\textbf{Student.} Two metals touch each other and the same polishing liquid, and the one of lower reversible potential is driven to dissolve. I am told that a ligand can exchange their roles. But a ligand changes neither solid. How can it change which metal is the nobler?

\textbf{Lecturer.} A reversible potential belongs to a metal together with its dissolved ion, and the ligand acts on the ion. We need four premises.

First, temperature $T$ and pressure are fixed, and the solution is ideal and dilute. Every concentration is divided by 1 mol/L, so that it is a pure number and equals the activity. The metals are pure solids of unit activity.

Second, metal $j$ dissolves in one oxidation state, of charge number $n_j$:
\begin{equation}
\mathrm{M}_j^{n_j+}+n_j\,\mathrm{e}^-\rightleftharpoons \mathrm{M}_j(\mathrm{s}).
\label{eq:couple}
\end{equation}
Its reversible potential $E_j$ is the electrode potential at which this reaction is at equilibrium. All potentials are reduction potentials against one reference electrode, and ``nobler'' means of higher $E_j$.

Third, a neutral ligand L forms complexes that contain one metal ion and $q=1,\dots,N_j$ ligands. They are at equilibrium, with positive cumulative formation constants
\begin{equation}
\beta_{jq}=\frac{[\mathrm{M}_j\mathrm{L}_q]}{m_jL^q},
\label{eq:beta}
\end{equation}
where $m_j$ is the concentration of uncomplexed ion and $L$ that of free ligand. The metal is present as the solid, the uncomplexed ion and these complexes, and in no other form.

Fourth, the total dissolved concentration $c_j$ of each metal is held fixed, as in a liquid that is continually renewed. We evaluate each $E_j$ with that metal's own couple at equilibrium and with no reaction running between the two metals.

\textbf{Student.} Then start with one metal. Where does the ligand enter? It does not appear in reaction \eqref{eq:couple}.

\textbf{Lecturer.} It enters through $m_j$. Let $R$ be the gas constant and $F$ the Faraday constant. The solid has chemical potential $\mu_j^{\mathrm s}$, and the uncomplexed ion has $\mu_j=\mu_j^\circ+RT\ln m_j$. We put the zero of electrical energy at the reference electrode, so that electrons at potential $E$ carry $-FE$ per mole, and we take $\mu_j^\circ$ on the same scale. Equilibrium of \eqref{eq:couple} requires
\begin{equation}
\mu_j-n_jFE_j=\mu_j^{\mathrm s}.
\label{eq:equil}
\end{equation}
With the standard potential $E_j^\circ=(\mu_j^\circ-\mu_j^{\mathrm s})/(n_jF)$, this is the Nernst equation,
\begin{equation}
E_j=E_j^\circ+\frac{RT}{n_jF}\ln m_j .
\label{eq:nernst}
\end{equation}
Now count the dissolved metal. Each complex holds one ion, and by \eqref{eq:beta} its concentration is $\beta_{jq}m_jL^q$. Hence
\begin{equation}
c_j=m_j\,\alpha_j(L),\qquad \alpha_j(L)=1+\sum_{q=1}^{N_j}\beta_{jq}L^q .
\label{eq:balance}
\end{equation}
Insert $m_j=c_j/\alpha_j$ into \eqref{eq:nernst} and split the logarithm:
\begin{equation}
E_j(L)=E_j^{\mathrm f}-s_j(L),\qquad E_j^{\mathrm f}=E_j^\circ+\frac{RT}{n_jF}\ln c_j ,
\label{eq:split}
\end{equation}
where
\begin{equation}
s_j(L)=\frac{RT}{n_jF}\ln\Bigl(1+\sum_{q=1}^{N_j}\beta_{jq}L^q\Bigr).
\label{eq:shift}
\end{equation}
Since $\alpha_j(0)=1$, the quantity $E_j^{\mathrm f}$ is the ligand-free potential at the same total $c_j$. For $L>0$ we have $\alpha_j>1$, so $s_j$ is positive: the ligand lowers the potential by $s_j$.

\textbf{Student.} I distrust that. If nearly all the dissolved metal is complexed, the electrode may exchange electrons with a complex. Why should the scarce uncomplexed ion set the potential?

\textbf{Lecturer.} Try the complex. Its reduction, $\mathrm{M}_j\mathrm{L}_q^{n_j+}+n_j\mathrm{e}^-\rightleftharpoons\mathrm{M}_j+q\mathrm{L}$, is dissociation followed by \eqref{eq:couple}. Dissociation has the standard Gibbs energy $+RT\ln\beta_{jq}$, so the standard potential of this couple is lower than $E_j^\circ$ by $(RT/n_jF)\ln\beta_{jq}$. Its Nernst equation reads
\begin{equation}
E_{jq}=E_j^\circ-\frac{RT}{n_jF}\ln\beta_{jq}
+\frac{RT}{n_jF}\ln\frac{[\mathrm{M}_j\mathrm{L}_q]}{L^q}.
\label{eq:complex}
\end{equation}
By \eqref{eq:beta} the last argument is $\beta_{jq}m_j$. The constant $\beta_{jq}$ cancels and $E_{jq}=E_j$. Every complex gives the same reversible potential, whichever of them carries the electrons.

\textbf{Student.} How fast does the potential fall as I raise the free ligand?

\textbf{Lecturer.} Put $\beta_{j0}=1$. The fraction of dissolved metal $j$ that carries $q$ ligands is $w_{jq}=\beta_{jq}L^q/\alpha_j$, for $q=0,\dots,N_j$, and these fractions sum to one. Differentiating $L^q$ with respect to $\ln L$ brings down a factor $q$, so
\begin{equation}
\frac{ds_j}{d\ln L}=\frac{RT}{F}\,\frac{\bar q_j}{n_j},\qquad
\bar q_j=\sum_{q=0}^{N_j}q\,w_{jq}.
\label{eq:slope}
\end{equation}
The slope is set by the mean number of bound ligands per electron transferred. Differentiating the fractions gives $dw_{jq}/d\ln L=(q-\bar q_j)w_{jq}$, and therefore
\begin{equation}
\frac{d\bar q_j}{d\ln L}=\sum_{q=0}^{N_j}q^2w_{jq}-\bar q_j^{\,2}>0 .
\label{eq:variance}
\end{equation}
The right side is a variance, positive because several values of $q$ have nonzero weight. Thus $\bar q_j$ rises steadily from $0$ at $L=0$ toward $N_j$ at large $L$.

\textbf{Student.} So both metals become less noble. That is no reversal.

\textbf{Lecturer.} They fall by different amounts. Call them A and B, with A the nobler in the ligand-free liquid, and define the gap $\Delta=E_A-E_B$. Subtracting \eqref{eq:split} for B from the same equation for A gives
\begin{equation}
\Delta(L)=\Delta_{\mathrm f}-D(L),\qquad D(L)=s_A(L)-s_B(L),
\label{eq:gap}
\end{equation}
with the ligand-free gap
\begin{equation}
\Delta_{\mathrm f}=\Delta^\circ+\frac{RT}{F}\Bigl(\frac{\ln c_A}{n_A}-\frac{\ln c_B}{n_B}\Bigr)>0,
\qquad \Delta^\circ=E_A^\circ-E_B^\circ .
\label{eq:freegap}
\end{equation}
The sign of $\Delta$ fixes the direction of the exchange reaction
\begin{equation}
n_A\,\mathrm{B}(\mathrm s)+n_B\,\mathrm{A}^{n_A+}\longrightarrow
n_A\,\mathrm{B}^{n_B+}+n_B\,\mathrm{A}(\mathrm s),
\label{eq:exchange}
\end{equation}
which transfers $n_An_B$ electrons. By \eqref{eq:equil} its reaction Gibbs energy is
\begin{equation}
\Delta_{\mathrm r}G=n_A(\mu_B-\mu_B^{\mathrm s})-n_B(\mu_A-\mu_A^{\mathrm s})
=-n_An_BF\Delta .
\label{eq:gibbs}
\end{equation}
For $\Delta>0$ the Gibbs energy falls when B dissolves and A deposits. For $\Delta<0$ it falls when A dissolves and B deposits. This direction is what I mean by the thermodynamic order of the pair.

\textbf{Student.} You wrote that reaction with bare ions. The new B ions pick up ligands, and the departing A ions release theirs. Have you not dropped that Gibbs energy?

\textbf{Lecturer.} At complexation equilibrium the chemical potential of $\mathrm{M}_j\mathrm{L}_q$ equals $\mu_j$ plus $q$ times that of the ligand. An infinitesimal transfer of ions among the complexes therefore adds nothing to $dG$. The binding is already counted in the lowered value of $\mu_j$.

By \eqref{eq:gap} and \eqref{eq:gibbs}, the driving force vanishes at a free-ligand concentration $L_*$ where the difference of the shifts equals the ligand-free gap:
\begin{equation}
\frac{RT}{n_AF}\ln\alpha_A(L_*)-\frac{RT}{n_BF}\ln\alpha_B(L_*)=\Delta_{\mathrm f}.
\label{eq:cross}
\end{equation}
The gap on the right is that of \eqref{eq:freegap}, which contains the two dissolved totals as well as the standard potentials.

\textbf{Student.} Equality is a tie. The two potentials could touch and separate again in the old order.

\textbf{Lecturer.} They could, so the order is exchanged at $L_*$ when \eqref{eq:cross} holds and $\Delta$ changes sign there. From \eqref{eq:slope},
\begin{equation}
\frac{d\Delta}{d\ln L}=-\frac{RT}{F}\Bigl(\frac{\bar q_A}{n_A}-\frac{\bar q_B}{n_B}\Bigr).
\label{eq:gapslope}
\end{equation}
A nonzero slope at the root is sufficient. If A binds more ligands per electron than B at $L_*$, then $\Delta$ passes from positive to negative, and A becomes the less noble metal.

\textbf{Student.} Each shift grows without bound. Surely enough ligand will then satisfy \eqref{eq:cross}?

\textbf{Lecturer.} The difference of two unbounded functions can be bounded. Factor the highest power out of each polynomial: $\alpha_j=\beta_{jN_j}L^{N_j}[1+O(1/L)]$. Taking logarithms, we find for large $L$
\begin{equation}
D(L)=\frac{RT}{F}\Bigl[\sigma\ln L+\frac{\ln\beta_{AN_A}}{n_A}-\frac{\ln\beta_{BN_B}}{n_B}\Bigr]+O(1/L),
\qquad \sigma=\frac{N_A}{n_A}-\frac{N_B}{n_B}.
\label{eq:asym}
\end{equation}
There are three cases. If $\sigma>0$, the continuous function $D$ starts at zero and grows without bound, so it passes through $\Delta_{\mathrm f}$; that root describes the liquid provided it lies in the dilute range of the first premise. If $\sigma<0$, then $D$ tends to $-\infty$, and any reversal at intermediate $L$ is undone at larger $L$. If $\sigma=0$, the logarithms of $L$ cancel and $D$ tends to a finite limit $D_\infty$.

\textbf{Student.} Take a singly charged ion with up to two ligands against a doubly charged ion with up to four. That has $\sigma=0$. But a limit is no bound. Could $D$ overshoot $D_\infty$ on the way and produce a reversal?

\textbf{Lecturer.} The constants decide that, and we can read off how. With $n_A=1$, $N_A=2$, $n_B=2$ and $N_B=4$, equation \eqref{eq:gap} becomes
\begin{equation}
\Delta=\frac{RT}{2F}\ln\frac{K}{\rho(L)},\qquad
\rho=\frac{\alpha_A^2}{\alpha_B},\qquad
K=e^{2F\Delta_{\mathrm f}/RT}=\frac{c_A^2}{c_B}\,e^{2F\Delta^\circ/RT}.
\label{eq:rho}
\end{equation}
The order is reversed where $\rho>K$, and $\Delta_{\mathrm f}>0$ means $K>1$. Square the polynomial of A:
\begin{equation}
\alpha_A^2=1+2\beta_{A1}L+(\beta_{A1}^2+2\beta_{A2})L^2
+2\beta_{A1}\beta_{A2}L^3+\beta_{A2}^2L^4 .
\label{eq:square}
\end{equation}
Divide each coefficient by the coefficient of the same power in $\alpha_B$. This gives $r_0=1$ and
\begin{equation}
r_1=\frac{2\beta_{A1}}{\beta_{B1}},\quad
r_2=\frac{\beta_{A1}^2+2\beta_{A2}}{\beta_{B2}},\quad
r_3=\frac{2\beta_{A1}\beta_{A2}}{\beta_{B3}},\quad
r_4=\frac{\beta_{A2}^2}{\beta_{B4}}.
\label{eq:ratios}
\end{equation}
Then $\alpha_A^2=\sum_q r_q\beta_{Bq}L^q$, and division by $\alpha_B$ yields
\begin{equation}
\rho(L)=\sum_{q=0}^{4}r_q\,w_{Bq}(L).
\label{eq:mean}
\end{equation}
So $\rho$ is a weighted mean of five constants, with weights that are positive for $L>0$. It starts at $1$ and tends to $r_4$. Suppose that $r_4$ exceeds the other four ratios. Then $\rho<r_4$ at every finite $L$, there is no overshoot, and
\begin{equation}
D(L)<D_\infty=\frac{RT}{2F}\ln r_4 .
\label{eq:bound}
\end{equation}
For $K\ge r_4$ the function $\rho$ never reaches $K$. For $1<K<r_4$ it must pass through $K$. Solving these two inequalities for $c_A$ with \eqref{eq:rho}, we find that the ligand turns A from the nobler into the less noble metal if and only if
\begin{equation}
\sqrt{c_B}\;e^{-F\Delta^\circ/RT}<c_A<\sqrt{r_4c_B}\;e^{-F\Delta^\circ/RT}.
\label{eq:window}
\end{equation}
Below this window A is already the less noble metal without ligand. Above it, no value of $L$ closes the gap.

\textbf{Student.} Inside the window, might there be several crossings? You have not shown that $\rho$ is monotonic.

\textbf{Lecturer.} It need not be. To first order $\rho=1+(r_1-1)\beta_{B1}L$, so for $r_1<1$ the first ligand added widens the gap. To count crossings, multiply $\rho=K$ by $\alpha_B$:
\begin{equation}
\sum_{q=0}^{4}(r_q-K)\,\beta_{Bq}L_*^{\,q}=0 .
\label{eq:quartic}
\end{equation}
If $K$ exceeds $r_0,\dots,r_3$ and is less than $r_4$, the first four coefficients are negative and the last is positive. With one change of sign, Descartes' rule gives one positive root, and that root is simple. The order then reverses once.

\textbf{Student.} Your second premise gives B a single oxidation state. What if B can also dissolve with another charge?

\textbf{Lecturer.} Combine \eqref{eq:nernst} and \eqref{eq:balance} into
\begin{equation}
c_B=\alpha_B(L)\exp\frac{n_BF(E_B-E_B^\circ)}{RT}.
\label{eq:totalB}
\end{equation}
A second cation at equilibrium with the metal adds to the right side a positive term of the same form, with its own constants. Both terms increase with $E_B$, so their sum reaches the fixed $c_B$ at a lower $E_B$. The gap is then larger at every $L$. A finding of no reversal survives this change, while the root of \eqref{eq:quartic} rests on the single oxidation state.

\textbf{Student.} One more objection. I cannot pour in free ligand. I choose the total, and the metals take their share.

\textbf{Lecturer.} Then we add a ligand balance. Let the ligand also bind one proton, with acid constant $K_{\mathrm a}=[\mathrm{H}^+]L/[\mathrm{HL}^+]$, and hold the pH fixed. Counting free, protonated and metal-bound ligand gives
\begin{equation}
L_{\mathrm{tot}}=L\bigl(1+10^{\,\mathrm{p}K_{\mathrm a}-\mathrm{pH}}\bigr)
+c_A\bar q_A(L)+c_B\bar q_B(L).
\label{eq:ligand}
\end{equation}
By \eqref{eq:variance} every term increases with $L$. Each total therefore corresponds to one free concentration, and the total needed for reversal is \eqref{eq:ligand} evaluated at $L_*$.

\textbf{Student.} Show me numbers for silver and copper in ammonia.

\textbf{Lecturer.} We take a model of that pair. Metal A stands for silver, assumed singly charged with up to two ammonia ligands. Metal B stands for copper, assumed doubly charged with up to four. All the constants are assumed round values, so the results belong to the model and are not data for the real metals.

We assume $\Delta^\circ=0.45$ V. For A we assume $\log_{10}\beta_{Aq}=3$ and $7$ for $q=1,2$. For B we assume $\log_{10}\beta_{Bq}=4$, $7$, $10$ and $12$ for $q=1,\dots,4$. For the protonated ligand we assume $\mathrm{p}K_{\mathrm a}=9$. The conditions are $T=298$ K, $\mathrm{pH}=10$ and $\log_{10}c_B=-2$.

Equation \eqref{eq:ratios} gives $r_1=0.200$, $r_2=2.10$, $r_3=2$ and $r_4=100$. The last is the largest, so \eqref{eq:bound} applies, with $D_\infty=59.1$ mV. With equal totals, $c_A=c_B$, the ligand-free gap would be $391$ mV. That exceeds $D_\infty$, and no ammonia concentration would reverse the pair. The window \eqref{eq:window} is
\begin{equation}
-8.61<\log_{10}c_A<-7.61.
\end{equation}

\textbf{Student.} So the liquid has to be very lean in A. Take $\log_{10}c_A=-8$, which lies inside.

\textbf{Lecturer.} Then $\Delta_{\mathrm f}=36.1$ mV and $K=16.6$. This $K$ lies above $r_0,\dots,r_3$ and below $r_4$, so there is a single crossing. The positive root of \eqref{eq:quartic} is
\begin{equation}
L_*=0.00269.
\end{equation}
Equations \eqref{eq:shift} and \eqref{eq:gap} give the shifts and the gap on either side of it:
\begin{center}
\begin{tabular}{cccc}
\hline
$\log_{10}L$ & $s_A$ (mV) & $s_B$ (mV) & $\Delta$ (mV)\\
\hline
$-4$ & $4.7$ & $9.6$ & $41.0$\\
$-3$ & $63.8$ & $44.5$ & $16.8$\\
$-2.57$ & $111.2$ & $75.1$ & $0$\\
$-2$ & $177.7$ & $127.8$ & $-13.7$\\
$-1$ & $295.7$ & $237.8$ & $-21.8$\\
\hline
\end{tabular}
\end{center}
The gap first widens, as $r_1<1$ requires. It then closes, changes sign and tends to $\Delta_{\mathrm f}-D_\infty=-23.0$ mV. At the crossing A binds $1.94$ ligands per electron and B binds $1.39$, so by \eqref{eq:gapslope} the gap falls there by $32.5$ mV per decade of free ligand.

The gap $\Delta$, plotted against the free ligand $L$, rises slightly, falls and levels off, and for $\log_{10}c_A=-8$ it changes sign at $L_*$. With the same constants, $T=298$ K and $\log_{10}c_B=-2$, a tenfold change in $c_A$ only moves the whole curve up or down by $59.1$ mV. The curve for $\log_{10}c_A=-7$, above the window, stays positive, while that for $\log_{10}c_A=-9$, below the window, starts negative and stays so.

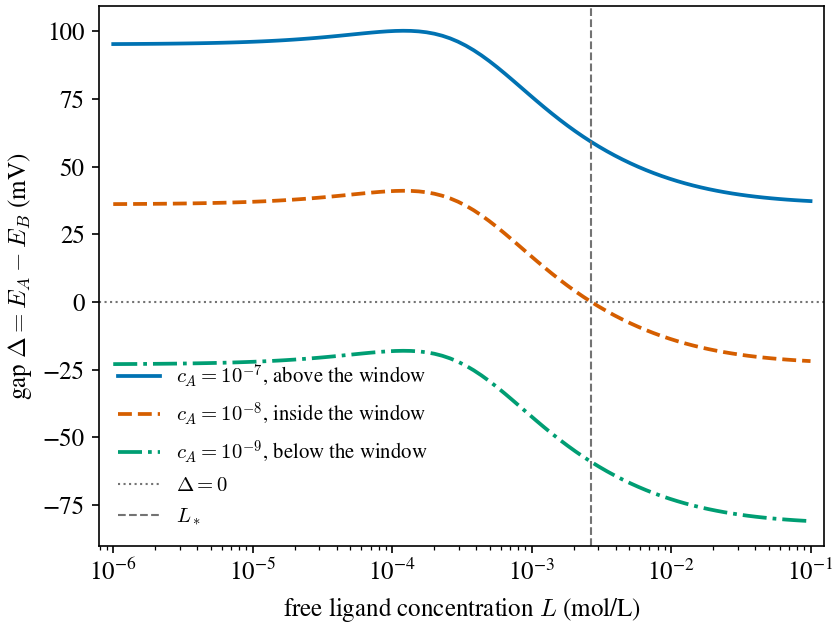

Finally, \eqref{eq:ligand} converts the free ammonia concentration of $0.00269$ mol/L into a total of $0.0307$ mol/L, most of it bound to B. Below that total, the model's copper is driven to dissolve and its silver to deposit. Above it, the model's silver is driven to dissolve and its copper to deposit.